# Why does the red curve miss the peak?

Zero-temperature Stoner model: a rigid d band, 5.3 eV wide, five states per spin, density of states rising towards the top. $I$ is the Stoner parameter; the exchange splitting is $Im$.

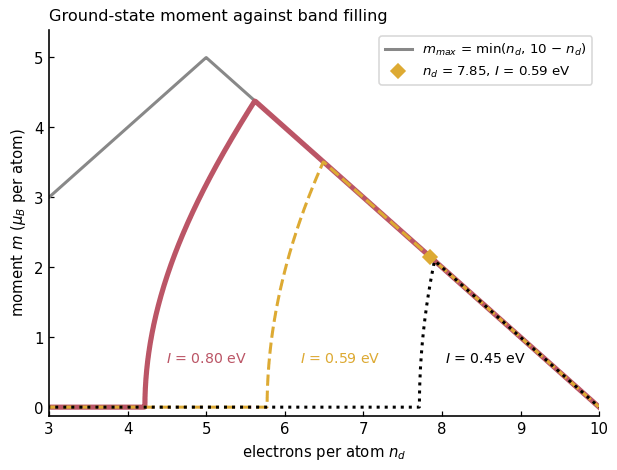

The grey limit peaks at $n_d=5$, $m=5$. Even the red curve, with the largest $I$, passes well below it, at about 3.2 $\mu_B$, and meets the grey line only near $n_d=5.6$. So at five electrons the paramagnet is already unstable, yet the moment stays partial. Is the exchange splitting too small to finish the job?

## Price of the last spin flip

At the peak the majority band is full and the minority band empty. The last electron to flip goes from the minority bottom to the majority top, so the splitting must cover the full bandwidth:

- needed: 5.3 eV
- available: $0.80\times5=4.0$ eV

It falls short by 1.3 eV. Reaching the peak takes $I\ge5.3/5=1.06$ eV. The shape of the band has dropped out: only its width and its number of states remain.

## Same test at the red kink

There I read $m\approx4.4$, with about 0.6 minority electrons. Filling the band up to a fraction $v$ of its width takes $5(0.34v+0.66v^4)$ electrons per spin, so 0.6 electrons give $v\approx0.33$.

- needed: $5.3\times(1-0.33)\approx3.6$ eV
- available: $0.80\times4.4\approx3.5$ eV

Equal within my reading of the axes. The explanation holds: a few minority electrons cover the sparse bottom of the band, which removes a third of the energy cost for only 0.6 $\mu_B$ of moment.

So the two ends of the rising red branch ask different things of the band. The onset needs $I$ times the density of states *at* the Fermi level to reach 1; saturation needs $I$ times its *average* over all the empty minority states to do so. At $n_d=5$, red passes the first test and fails the second.

Run time: a run of the calculation behind this took 0.3 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
